\section*{Problem}

Arsenic ions enter silicon along the edge of a gate, a straight line along $y$. A Monte Carlo code stores for each ion the final lateral position $x$, measured from the edge, and the final depth $z$. The $M$ end points of a run are independent draws from a normalised density $f(x,z)$. Square cells of side $h$ cover the plane, layers above the silicon included. A cell with $n_j$ ions is given the estimate $\hat f=n_j/(Mh^2)$.

Let $E(h)$ be the mean over repeated runs of $\int(\hat f-f)^2\,dx\,dz$, where a reference density is taken as $f$. The following values are made for this exercise and rounded as data are. All runs had the same $M$, which was not recorded.

\begin{center}
\begin{tabular}{ccc}
Reading & $h$ (nm) & $E$ ($\mu\mathrm{m}^{-2}$)\\ \hline
1 & 2 & 14.9\\
2 & 3 & 10.9\\
3 & 5 & 16.6
\end{tabular}
\end{center}

Each $E$ has an independent relative standard error $\varepsilon=$ 2\,\%. The model density is a product of two Gaussians, with standard deviation $s$ in $x$ and $\sigma$ in $z$. The depth straggle is given as $\sigma=$ 12.0 $\pm$ 0.1 nm, with an error independent of those in $E$.

From readings 1 and 3, infer $M$, the gradient integral $G=\int|\nabla f|^2\,dx\,dz$, the lateral straggle $s$, the best cell size and its error $E$. Derive the standard errors, and use reading 2 as a check.

\section*{Solution}

\subsection*{1. Error of the histogram}

Take $d$ dimensions and cubic cells of volume $h^d$. Let $p_j$ be the integral of $f$ over cell $j$. The count $n_j$ is binomial, with mean $Mp_j$ and variance $Mp_j(1-p_j)$. The mean of $\hat f$ is therefore the cell average $p_j/h^d$, and the mean square error at a point is the variance plus the squared bias. Integration over all cells gives
\begin{equation}
E(h)=\frac{1-\sum_j p_j^2}{Mh^d}+\sum_j\int_{\mathrm{cell}\ j}\left(f-\frac{p_j}{h^d}\right)^2 d^dx .
\label{full}
\end{equation}

For smooth $f$ and small cells, keep the leading order in $h$ of each term. Since $\sum_j p_j^2\to h^d\int f^2\,d^dx$, this sum drops out beside 1. In the second term, $f-p_j/h^d$ becomes $\nabla f\cdot(\mathbf x-\mathbf x_j)$, with $\mathbf x_j$ the cell centre. Over a cube, the mean of the product of two components of $\mathbf x-\mathbf x_j$ is $h^2/12$ for equal components and zero for different ones. Hence
\begin{equation}
E(h)=\frac{1}{Mh^d}+\frac{h^2G}{12}.
\label{law}
\end{equation}

\subsection*{2. Best cell size}

The derivative of (\ref{law}) is
\begin{equation}
\frac{dE}{dh}=h^{-d-1}\left(\frac{G\,h^{d+2}}{6}-\frac{d}{M}\right).
\end{equation}
It changes sign once, from negative to positive, so the minimum lies at
\begin{equation}
h_*=\left(\frac{6d}{MG}\right)^{1/(d+2)},\qquad
E_*=\frac{d+2}{2Mh_*^d}\propto M^{-2/(d+2)},
\label{opt}
\end{equation}
where the proportionality holds at fixed $f$.

\subsection*{3. Inference of $M$ and $G$}

For $d=2$ put $A=1/M$, $B=G/12$ and $Y=h^2E$. Then (\ref{law}) is linear in $h^4$:
\begin{equation}
Y=A+Bh^4 .
\end{equation}
Readings 1 and 3 give $Y_1=$ 59.6 and $Y_3=$ 415 $\mathrm{nm}^2\,\mu\mathrm{m}^{-2}$. With $D=h_3^4-h_1^4$,
\begin{equation}
B=\frac{Y_3-Y_1}{D},\qquad A=\frac{h_3^4Y_1-h_1^4Y_3}{D}.
\label{AB}
\end{equation}
The results are $M=1/A=$ 1.99 × 10⁴ ions and $G=12B=$ 7.00 $\mathrm{nm}^{-2}\,\mu\mathrm{m}^{-2}$.

\subsection*{4. Errors of $M$ and $G$}

The standard errors of $Y_1$ and $Y_3$ are $u_1=\varepsilon Y_1$ and $u_3=\varepsilon Y_3$. Because (\ref{AB}) is linear in $Y_1$ and $Y_3$,
\begin{equation}
\mathrm{var}\,A=\frac{h_3^8u_1^2+h_1^8u_3^2}{D^2},\qquad
\mathrm{var}\,B=\frac{u_1^2+u_3^2}{D^2},
\end{equation}
\begin{equation}
\mathrm{cov}(A,B)=-\frac{h_3^4u_1^2+h_1^4u_3^2}{D^2}.
\end{equation}
To first order, $M$ has the relative error of $A$, and $G$ has that of $B$. Writing $a$ and $b$ for these two relative errors, we find $a=$ 2.5\,\% and $b=$ 2.4\,\%. Thus $M=$ 1.99 × 10⁴ $\pm$ 490.

\subsection*{5. Best cell size from the data}

For $d=2$, (\ref{opt}) becomes $h_*=(A/B)^{1/4}$ and $E_*=2\sqrt{AB}$. Let $\kappa=\mathrm{cov}(A,B)/(AB)$. The differentials of $\ln h_*$ and $\ln E_*$ give
\begin{equation}
\frac{u(h_*)}{h_*}=\frac14\sqrt{a^2+b^2-2\kappa},\qquad
\frac{u(E_*)}{E_*}=\frac12\sqrt{a^2+b^2+2\kappa}.
\end{equation}
Since $\kappa<0$, the correlation raises the error of $h_*$ and lowers that of $E_*$. Numerically,
\begin{itemize}
\item $h_*=$ 3.05 nm, with a relative error of 0.98\,\%;
\item $E_*=$ 10.8 $\mu\mathrm{m}^{-2}$, with a relative error of 1.4\,\%.
\end{itemize}
By (\ref{opt}), sixteen times as many ions would halve $h_*$ and divide $E_*$ by four.

\subsection*{6. Lateral straggle}

A normalised Gaussian $g$ of standard deviation $s$ has $\int g^2dx=1/(2\sqrt\pi\,s)$ and $\int g'^2dx=1/(4\sqrt\pi\,s^3)$. For the product density this gives
\begin{equation}
G=\frac{1}{8\pi s\sigma}\left(\frac1{s^2}+\frac1{\sigma^2}\right).
\end{equation}
With $r=\sigma/s$,
\begin{equation}
r^3+r=8\pi G\sigma^4 .
\label{cubic}
\end{equation}
The left side increases with $r$, so there is one real root, $r=$ 1.32. The lateral straggle is $s=\sigma/r=$ 9.06 nm.

The logarithmic differential of (\ref{cubic}) is
\begin{equation}
\frac{3r^2+1}{r^2+1}\,d\ln r=d\ln G+4\,d\ln\sigma .
\end{equation}
Together with $d\ln s=d\ln\sigma-d\ln r$ it yields
\begin{equation}
d\ln s=-\frac{r^2+1}{3r^2+1}\,d\ln G-\frac{r^2+3}{3r^2+1}\,d\ln\sigma .
\end{equation}
The two coefficients have magnitudes 0.440 and 0.759. Adding the independent contributions in quadrature gives a relative error of 1.2\,\%, so that $s=$ 9.06 $\pm$ 0.11 nm.

\subsection*{7. Checks}

At $h_2$, (\ref{law}) with the inferred $M$ and $G$ predicts $E=$ 10.8 $\mu\mathrm{m}^{-2}$. The reading is 10.9 $\mu\mathrm{m}^{-2}$, and the difference is smaller than the standard error of the reading.

How do counting noise and cell averaging together set the best cell size, and does reading 2 fit the resulting curve? The plot shows the two terms of (\ref{law}) and their sum for $d=2$, with the inferred $M=$ 1.99 × 10⁴ and $G=$ 7.00 $\mathrm{nm}^{-2}\,\mu\mathrm{m}^{-2}$ held fixed. The sum is smallest where the two terms cross, at $h_*=$ 3.05 nm, and reading 2, which was not used to find $M$ and $G$, lies close to the curve near this minimum.

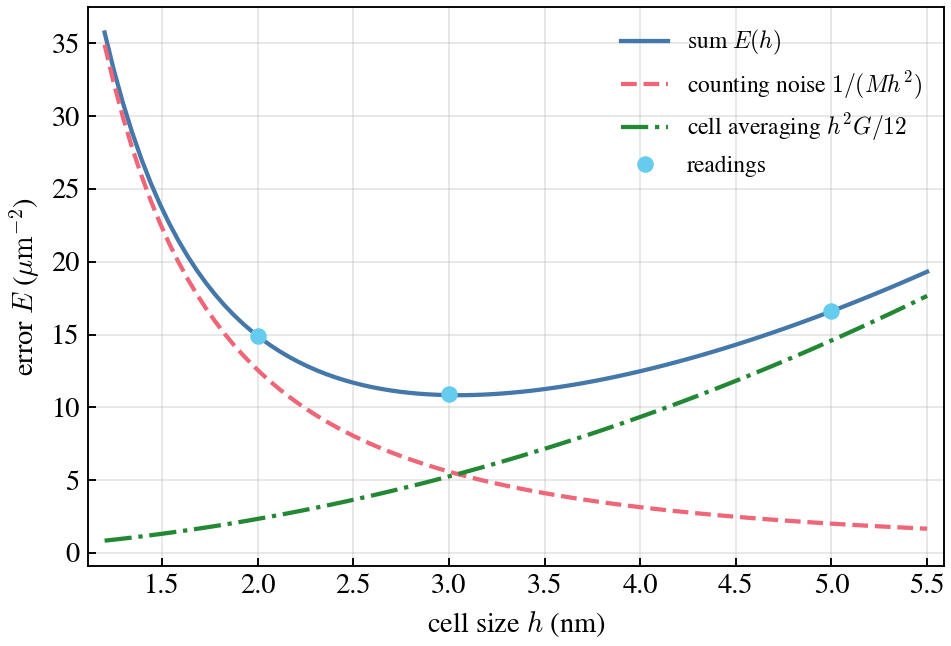

The small-cell step is tested at the largest cell, $h_3$. Since $p_j/h^2$ is the cell average, the second term of (\ref{full}) equals $\int f^2\,dx\,dz-\sum_jp_j^2/h^2$, with $\int f^2\,dx\,dz=1/(4\pi s\sigma)$. For cells centred on the peak, each $p_j$ is a product of two differences of error functions. With the inferred $M$ and $s$, (\ref{full}) gives $E=$ 16.3 $\mu\mathrm{m}^{-2}$. This is 1.7\,\% below reading 3, which (\ref{law}) reproduces by construction. The shift is smaller than the standard error $\varepsilon$ of that reading. It is a systematic effect of the small-cell step and is not contained in the standard errors above, which carry the errors of the data.